Dear colleague,

How does the helium signal from your manifold, of volume $V=1$~L and pumped at $S=1$~L/s, change if you double the leak rate, the pumping speed, the volume or the waiting time? I take the gas to be ideal, isothermal and well mixed, with no initial helium and no sorption on the walls. From $t=0$ the leak admits helium at constant throughput $Q$ (pressure times volume per time). The speed $S$ is the pressure-independent helium speed at the manifold. The signal is the helium partial pressure $p$, read without delay.

First, the reasoning. At early times helium accumulates, so $p\simeq Qt/V$. At late times the pump removes what enters, so $p\simeq Q/S$. Doubling $Q$ should therefore double the signal. Doubling $S$ keeps the initial slope and halves the plateau, while doubling $V$ does the reverse: either should lower the reading, by less than half. Doubling the wait should raise it by a factor between one and two.

Now the calculation. The helium balance
\begin{equation}
V\frac{dp}{dt}=Q-Sp,\qquad p(0)=0,
\end{equation}
has, with $\tau=V/S$ and $x=t/\tau$, the solution
\begin{equation}\label{eq:p}
p(t)=\frac{Q}{S}\left(1-e^{-x}\right)=\frac{Q}{V}\int_0^t e^{-Su/V}\,du .
\end{equation}
The integrand is the surviving fraction of the helium admitted a time $u$ earlier. It falls with $S$ for every $u>0$, so a faster pump shortens $\tau$ but lowers $p$ at every fixed $t>0$.

Doubling the subscripted quantity alone multiplies $p$ by
\begin{equation}
R_Q=2,\quad R_S=\frac{1+e^{-x}}{2},\quad R_V=\frac{1}{1+e^{-x/2}},\quad R_t=1+e^{-x},
\end{equation}
where $x$ is the original value and I used $1-e^{-2y}=(1-e^{-y})(1+e^{-y})$. As $x$ grows from zero to infinity, $R_S$ falls from $1$ to $1/2$, $R_V$ rises from $1/2$ to $1$, and $R_t$ falls from $2$ to $1$, confirming the reasoning.

For a detection threshold $p_d$, Eq.~\eqref{eq:p} gives the smallest leak detectable by time $t$:
\begin{equation}
Q_{\min}=\frac{Sp_d}{1-e^{-x}} .
\end{equation}
Assume a model leak $Q=1$~$\mu$Pa\,L/s and a threshold $p_d=0.4$~$\mu$Pa, and read at $t=1$~s. The model then gives:

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $\tau$ (s) & $p$ ($\mu$Pa) & Factor & $Q_{\min}$ ($\mu$Pa\,L/s)\\
\hline
Baseline & 1 & 0.632 & 1 & 0.633\\
$Q$ doubled & 1 & 1.26 & 2 & 0.633\\
$S$ doubled & 0.500 & 0.432 & 0.684 & 0.925\\
$V$ doubled & 2 & 0.393 & 0.622 & 1.02\\
$t$ doubled & 1 & 0.865 & 1.37 & 0.463\\
\hline
\end{tabular}
\end{center}

Throttling the pump improves sensitivity by a limited amount: since $1-e^{-x}<x$, $Q_{\min}$ stays above $Vp_d/t=0.400$~$\mu$Pa\,L/s, its limit for $S\to0$.

For $Q>Sp_d$, the signal reaches the threshold at
\begin{equation}
t_d=-\tau\ln\left(1-\frac{Sp_d}{Q}\right).
\end{equation}
Doubling $S$ thus delays your detection from 0.511~s to 0.805~s, although it halves $\tau$. What you gain is recovery: once the inflow stops, $p$ decays exponentially with time constant $\tau$, and the time $\tau\ln 10$ for a tenfold fall drops from 2.30~s to 1.15~s.

The time $t$ since the leak opened is varied in the figure, which shows $p$ for the baseline ($Q=1$~$\mu$Pa\,L/s, $S=1$~L/s, $V=1$~L) and with each of these three quantities doubled in turn. Doubling $S$ keeps the initial slope and halves the plateau, while doubling $V$ halves the initial slope and approaches the baseline plateau more slowly. Both curves therefore cross the threshold $p_d=0.4$~$\mu$Pa later than the baseline, whereas the doubled leak crosses it earlier.

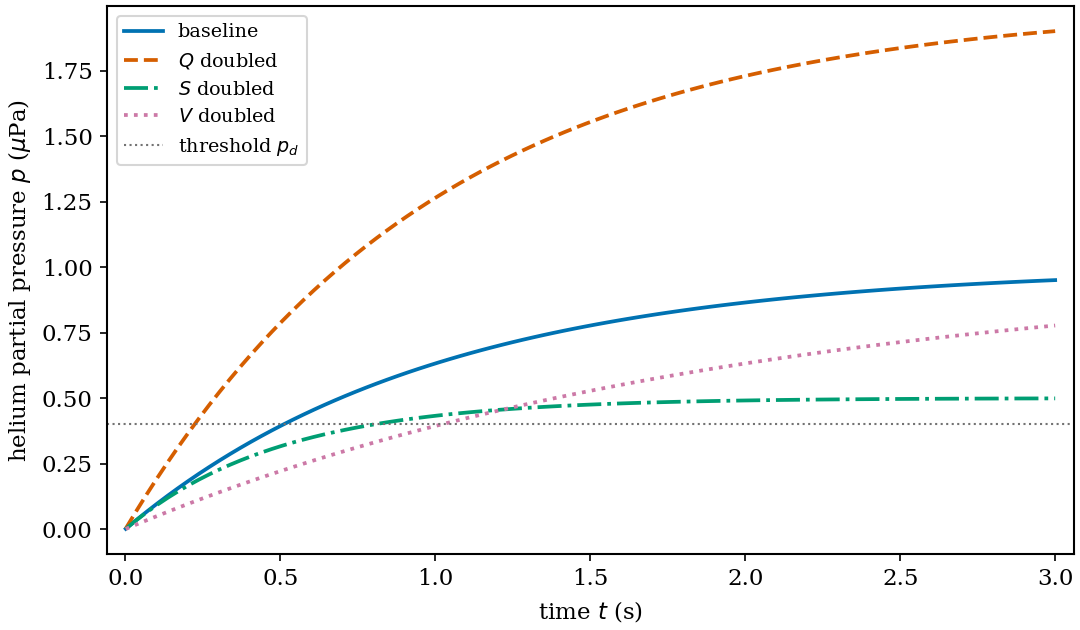

Finally, change the measured quantity. If your detector reads the whole pumped helium throughput, $Sp=Q(1-e^{-x})$, doubling $S$ multiplies its reading by $2R_S=1+e^{-x}$, here 1.37. The sign of the effect reverses: the faster pump lowers the partial pressure but raises the pumped throughput at every fixed $t>0$.